# Coarse-grained Lindblad equation: what is the first correction to "T short compared with the relaxation time"?

## Question

Averaging the second-order dynamical map over a time $T$ gives a Lindblad generator with the rate matrix

$$\gamma_T(\omega,\omega')=\frac{T}{2\pi}\int d\nu\,\gamma(\nu)\,f(\nu,\omega)f(\nu,\omega')^*,\qquad |f(\nu,\omega)|=\left|\operatorname{sinc}\frac{(\nu-\omega)T}{2}\right|.$$

Here $\operatorname{sinc}x=\sin x/x$, the bath spectrum $\gamma(\nu)\ge0$ is bounded and continuous, and $\omega,\omega'$ are transition frequencies. This is a Gram matrix, so it is positive semidefinite for every $T$, and it tends to the diagonal Davies matrix as $T\to\infty$. The derivation takes $T$ long compared with the bath correlation time and short compared with the relaxation time.

My system is two nearly resonant transmons on one feed line. If every $T$ gives a valid Lindblad equation, what does the upper limit on $T$ protect? Where does it enter, what is the first correction without it, and how large is that correction for the transmons?

## Answer

The upper limit enters when the state is treated as constant inside the averaging window, so that the average of a product becomes a product of averages. The first correction is the covariance lost in that step. For the two transmons it contains a shift of their detuning, which cancels a spurious dependence of the line splitting on $T$.

### A model that isolates the assumption

Set $\hbar=1$ and take three premises.

1. Both transmons couple with equal strength to the same point of the line, and the coupling conserves the number of excitations.
2. The line starts in its vacuum, and the transmons hold at most one excitation. Three states then suffice: $|0\rangle$ with neither transmon excited, and $|1\rangle$, $|2\rangle$ with the first or the second excited.
3. The spectrum is flat, $\gamma(\nu)=\gamma$ for all real $\nu$. The bath correlation time is then zero, and every $T>0$ satisfies the lower limit.

The transmon Hamiltonian and the coupling are

$$H=\omega_1|1\rangle\langle1|+\omega_2|2\rangle\langle2|,\qquad V=A^\dagger B+AB^\dagger,$$

with $A=A_1+A_2$, $A_j=|0\rangle\langle j|$ and detuning $\Delta=\omega_1-\omega_2>0$. The line operator $B$ annihilates the vacuum and has the correlation function

$$C(t-t')=\langle B(t)B^\dagger(t')\rangle=\int\frac{d\nu}{2\pi}\,\gamma(\nu)e^{-i\nu(t-t')}=\gamma\,\delta(t-t').$$

Second order in $V$ is therefore first order in $\gamma$.

Let $c_0,c_1,c_2$ be the amplitudes of the three states with the line empty. The amplitude $c_0$ is constant. Integrating the Schrödinger equation for the one-photon amplitudes and substituting back gives, for $j=1,2$,

$$\dot c_j=-i\omega_jc_j-\int_0^t C(t-t')\,[c_1(t')+c_2(t')]\,dt'=-i\omega_jc_j-\frac{\gamma}{2}(c_1+c_2), \tag{1}$$

where the delta function at the end point counts one half. The reduced density matrix has $\rho_{jk}=c_jc_k^*$ and $\rho_{j0}=c_jc_0^*$, and $\rho_{00}$ follows from the trace.

To write its equation of motion, define for any operator $K$ on the span of $|1\rangle,|2\rangle$

$$\mathcal D_K\rho=|0\rangle\langle0|\operatorname{tr}(K\rho)-\tfrac12\{K,\rho\}.$$

Let $\mathcal D_0,\mathcal D_+,\mathcal D_-$ belong to $K_0=|1\rangle\langle1|+|2\rangle\langle2|$, $K_+=|1\rangle\langle2|$ and $K_-=|2\rangle\langle1|$. Differentiating $\rho$ with (1) and passing to the interaction picture gives

$$\dot\rho=\mathcal L(t)\rho,\qquad \mathcal L(t)=\gamma\left(\mathcal D_0+e^{i\Delta t}\mathcal D_++e^{-i\Delta t}\mathcal D_-\right). \tag{2}$$

No expansion in $\gamma$ was made, so (2) is the reference against which coarse graining can be measured within the model. By linearity it also holds for mixed initial states.

### Where the assumption enters

Let a bar denote the average over $-T/2\le u\le T/2$, and define the coarse-grained state $\bar\rho(t)=\overline{\rho(t+u)}$ for $t\ge T/2$. Its derivative is the change of $\rho$ across the window divided by $T$:

$$\frac{d\bar\rho}{dt}=\frac{\rho(t+T/2)-\rho(t-T/2)}{T}=\overline{\mathcal L(t+u)\,\rho(t+u)}. \tag{3}$$

Keeping the map to second order in $V$ means evaluating the right side to first order in $\gamma$. Since $\mathcal L$ already carries one factor $\gamma$, the state is frozen: $\rho(t+u)\to\bar\rho(t)$. Across the window $\rho$ changes by an amount of order $\gamma T$, so **this is the step that uses $\gamma T\ll1$**. It leaves

$$\frac{d\bar\rho}{dt}\approx\overline{\mathcal L}\,\bar\rho,\qquad \overline{\mathcal L}=\gamma\left(\mathcal D_0+s\,e^{i\Delta t}\mathcal D_++s\,e^{-i\Delta t}\mathcal D_-\right), \tag{4}$$

with $s=\operatorname{sinc}x$ and $x=\Delta T/2$.

This is the generator in the question. For a general spectrum, the jump term of the second-order map divided by $T$ is

$$\frac1T\iint du\,du'\,C(u'-u)\,A(t+u)\,\rho\,A^\dagger(t+u')=\sum_{j,k}\gamma_T(\omega_j,\omega_k)\,e^{i(\omega_k-\omega_j)t}A_j\rho A_k^\dagger .$$

The right side follows on inserting the Fourier integral for $C$: each time integral gives a factor $Tf$, with $f=\operatorname{sinc}[(\nu-\omega_j)T/2]$ real for a centred window. Inserting $C=\gamma\delta$ instead gives

$$\gamma_T=\gamma\begin{pmatrix}1&s\\ s&1\end{pmatrix},$$

in agreement with (4). The eigenvalues $\gamma(1\pm s)$ are non-negative. The cross terms have full weight as $T\to0$ and are bounded by $\gamma/x$, so $T\to\infty$ gives the Davies generator, $s=0$.

### The first correction

Now let the state move inside the window. One iteration of (2) gives

$$\rho(t+u)=\left[1+\mathcal W(u)+O(\gamma^2T^2)\right]\rho(t),\qquad \mathcal W(u)=\int_0^u\mathcal L(t+u')\,du'.$$

Averaging gives $\bar\rho=(1+\overline{\mathcal W})\rho(t)$ to the same order. Eliminating $\rho(t)$, we find $\rho(t+u)=[1+\mathcal W(u)-\overline{\mathcal W}]\bar\rho$, and (3) becomes

$$\frac{d\bar\rho}{dt}=\left[\overline{\mathcal L}+\mathcal L^{(2)}+O(\gamma^3T^2)\right]\bar\rho,\qquad \mathcal L^{(2)}=\overline{\mathcal L\mathcal W}-\overline{\mathcal L}\;\overline{\mathcal W}. \tag{5}$$

Label the three terms of (2) by $a,b=0,\pm1$. Each product $\mathcal D_a\mathcal D_b$ in (5) carries the factor $e^{i(a+b)\Delta t}$. Returning to the Schrödinger picture removes these factors, and those in (4), and restores $-i[H,\cdot\,]$. In that picture

$$\mathcal L^{(2)}=\gamma^2\sum_{a,b}\kappa_{ab}\,\mathcal D_a\mathcal D_b,\qquad \kappa_{ab}=\overline{e^{ia\Delta u}\,w_b}-\overline{e^{ia\Delta u}}\;\overline{w_b},$$

where $w_0=u$ and $w_\pm=(e^{\pm i\Delta u}-1)/(\pm i\Delta)$. With the abbreviation $r=s-\cos x$, the averages needed are

$$\overline{e^{\pm i\Delta u}}=s,\qquad \overline{e^{\pm2i\Delta u}}=s\cos x,\qquad \overline{u\,e^{\pm i\Delta u}}=\pm\frac{ir}{\Delta}.$$

They give

$$\kappa_{0b}=0,\qquad \kappa_{\pm\mp}=\pm\frac{i(1-s^2)}{\Delta},\qquad \kappa_{\pm\pm}=\pm\frac{isr}{\Delta},\qquad \kappa_{\pm0}=\pm\frac{ir}{\Delta},$$

and the first correction is

$$\boxed{\;\mathcal L^{(2)}=\frac{i\gamma^2}{\Delta}\Big\{(1-s^2)\,[\mathcal D_+,\mathcal D_-]+sr\,(\mathcal D_+^2-\mathcal D_-^2)+r\,(\mathcal D_+-\mathcal D_-)\mathcal D_0\Big\}\;} \tag{6}$$

To read the first term, apply the definition of $\mathcal D_K$ twice:

$$\mathcal D_K\mathcal D_{K'}\rho=\tfrac14\{K,\{K',\rho\}\}-\tfrac12|0\rangle\langle0|\operatorname{tr}\big(\{K,K'\}\rho\big). \tag{7}$$

Hence $[\mathcal D_+,\mathcal D_-]\rho=\tfrac14[Z,\rho]$ with $Z=|1\rangle\langle1|-|2\rangle\langle2|$. The detuning appears in $H$ as $\Delta Z/2$, so this term is a Hamiltonian correction that changes the detuning by

$$\delta\Delta=-\frac{\gamma^2}{2\Delta}\,(1-s^2). \tag{8}$$

The coefficients in (6) can be bounded. The quantity $1-s^2$ is the average of $1-\cos\Delta(u-u')$ over both $u$ and $u'$, and $r=\Delta\,\overline{u\sin\Delta u}$. Using $1-\cos y\le y^2/2$, $|\sin y|\le|y|$ and $\overline{u^2}=T^2/12$, both are at most $\Delta^2T^2/12$ in magnitude. Also $|s|\le1$ and $|r|\le2$. Relative to the leading rate $\gamma$, each of the three coefficients is therefore at most

$$\min\left(\frac{\gamma\Delta T^2}{12},\ \frac{2\gamma}{\Delta}\right).$$

The correction vanishes as $\Delta\to0$ at fixed $T$. In that limit $\mathcal L$ is constant and comes out of the average in (3) without any freezing of the state.

### What it repairs: the line splitting

Consider the coherences $v_j=\langle j|\rho|0\rangle$, which determine the mean dipole $\langle A\rangle=v_1+v_2$. On the vector $v$, each $\mathcal D_K$ acts as the matrix $-K/2$. Let $X,Y,Z$ be the Pauli matrices on $|1\rangle,|2\rangle$ and $\omega_c=(\omega_1+\omega_2)/2$. Equations (4) and (6) give for the coarse-grained coherences

$$\dot v=-\left(i\omega_c+\frac\gamma2\right)v-\frac12\left[i(\Delta+\delta\Delta)Z+\gamma sX+\frac{\gamma^2r}{2\Delta}Y\right]v. \tag{9}$$

The Pauli matrices anticommute, so the square of the bracket is a multiple of the identity. Call that multiple $-\Omega^2$. For $\Omega^2>0$ the exponents are $-\gamma/2-i(\omega_c\pm\Omega/2)$, which describe two lines of full width $\gamma$ separated by $\Omega$. Take $\Delta>\gamma$ and compare three cases.

**Reference equation (2).** Setting $s=1$ and $r=\delta\Delta=0$ gives

$$\Omega_{\rm ref}^2=\Delta^2-\gamma^2.$$

Window averaging multiplies each exponential in the solution by a constant and leaves its exponent unchanged. The splitting of the true $\bar\rho$ is thus $\Omega_{\rm ref}$, whatever $T$ is.

**Coarse-grained equation (4).** Dropping the terms of order $\gamma^2$ in (9) gives

$$\Omega_{\rm cg}^2=\Delta^2-\gamma^2s^2.$$

Its dependence on $T$ is an error caused by freezing the state. The shared line pulls the two resonances together, and (4) retains the fraction $s^2$ of that pull in $\Omega^2$.

**Corrected equation (9).** Inserting (8) gives

$$\Omega_{\rm corr}^2=(\Delta+\delta\Delta)^2-\gamma^2s^2-\frac{\gamma^4r^2}{4\Delta^2}=\Delta^2-\gamma^2+\frac{\gamma^4}{4\Delta^2}\left[(1-s^2)^2-r^2\right]. \tag{10}$$

The dependence on $T$ has cancelled at order $\gamma^2$.

The $Y$ term in (9) also adds a part in quadrature to the cross coupling $\gamma s$. For $s\neq0$ its relative size is

$$\eta=\frac{\gamma r}{2\Delta s}.$$

### What it costs: the Lindblad form

Take the orthogonal states

$$|\psi\rangle=\frac{|1\rangle+e^{i\theta}|2\rangle}{\sqrt2},\qquad |\phi\rangle=\frac{|1\rangle-e^{i\theta}|2\rangle}{\sqrt2},$$

and start the corrected equation from $\bar\rho=|\psi\rangle\langle\psi|$. The population of $|\phi\rangle$ is initially zero. In its rate of change, every term proportional to $|0\rangle\langle0|$ vanishes, and so does every term in which $\bar\rho$ stands next to $\langle\phi|$ or $|\phi\rangle$. The last term of (6) reduces to such terms because $\mathcal D_0\bar\rho=|0\rangle\langle0|-\bar\rho$.

What remains comes from $\mathcal D_\pm^2\bar\rho=\tfrac12K_\pm\bar\rho K_\pm$, which follows from (7). Since $\langle\phi|\mathcal D_\pm^2\bar\rho|\phi\rangle=-e^{\pm2i\theta}/8$,

$$\frac{d}{dt}\langle\phi|\bar\rho|\phi\rangle=\frac{\gamma^2sr}{4\Delta}\sin2\theta. \tag{11}$$

Unless $sr=0$, one of the choices $\theta=\pm\pi/4$ drives this population negative, and the corrected generator is then not of Lindblad form. Equation (5) was derived for window averages of solutions of (2), which are density matrices by convexity. It does not inherit the guarantee that the Gram matrix gives (4) for arbitrary initial states.

### Size for two transmons

Take the assumed model parameters $\gamma/2\pi$ = 1 MHz and $\Delta/2\pi$ = 10 MHz. The relaxation time of one transmon alone is $1/\gamma$ = 159 ns, and the reference splitting is $\Omega_{\rm ref}/2\pi$ = 9.950 MHz. For four windows, all with $\gamma T<1$, the model gives:

| $T$ (ns) | $\gamma T$ | $s$ | $\eta$ | $\delta\Delta/2\pi$ (kHz) | $(\Omega_{\rm cg}-\Omega_{\rm ref})/2\pi$ (kHz) | $(\Omega_{\rm corr}-\Omega_{\rm ref})/2\pi$ (Hz) |
|---|---|---|---|---|---|---|
| 10 | 0.0628 | 0.984 | 0.00166 | −1.62 | 1.63 | −8.69 × 10⁻⁴ |
| 20 | 0.126 | 0.935 | 0.00676 | −6.24 | 6.27 | −0.0509 |
| 50 | 0.314 | 0.637 | 0.0500 | −29.7 | 29.8 | −6.48 |
| 80 | 0.503 | 0.234 | 0.223 | −47.3 | 47.4 | −24.4 |

In each row the correction reduces the error in the splitting to less than a thousandth of its uncorrected value.

The plot below shows the errors $|\Omega_{\rm cg}-\Omega_{\rm ref}|/2\pi$ and $|\Omega_{\rm corr}-\Omega_{\rm ref}|/2\pi$ against $T$ on logarithmic axes, for $\gamma/2\pi$ = 1 MHz and $\Delta/2\pi$ = 10 MHz. The coarse-grained error grows as $T^2$ for short windows and levels off at the Davies value as $s$ approaches zero. The corrected error stays more than three orders of magnitude below it over the whole range shown.

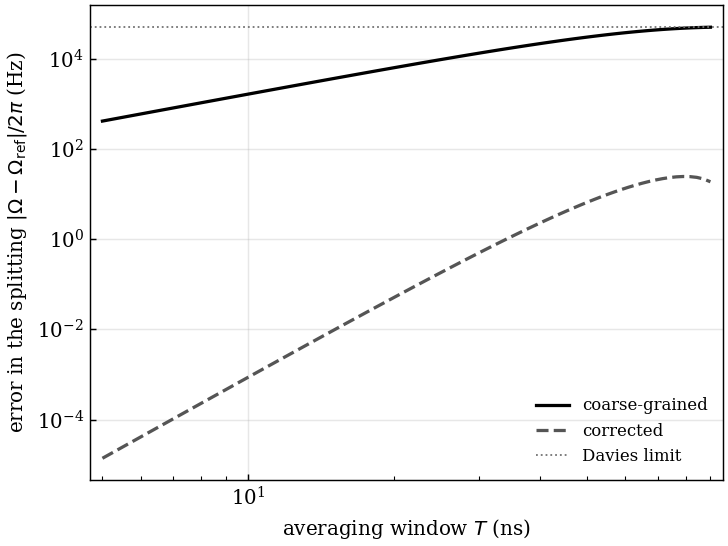

At $T$ = 20 ns the detuning shift amounts to 0.624 % of the linewidth $\gamma$, and the most negative rate in (11) has a magnitude of 0.296 % of $\gamma$. At $T$ = 80 ns the shift has grown to 4.73 % of the linewidth. The Davies generator has $\Omega_{\rm cg}=\Delta$, the largest value that any $T$ can give, and overestimates the splitting by 50.1 kHz.

The bound on $1-s^2$ turns (8) into $|\delta\Delta|\le\gamma^2\Delta T^2/24$. To keep the shift below a fraction $\epsilon$ of the linewidth, it therefore suffices to choose

$$T\le\sqrt{\frac{24\,\epsilon}{\gamma\Delta}}.$$

This limit is set by the geometric mean of the relaxation time $1/\gamma$ and the beat time $1/\Delta$. For $\epsilon$ = 0.01 and the assumed parameters it is 24.7 ns.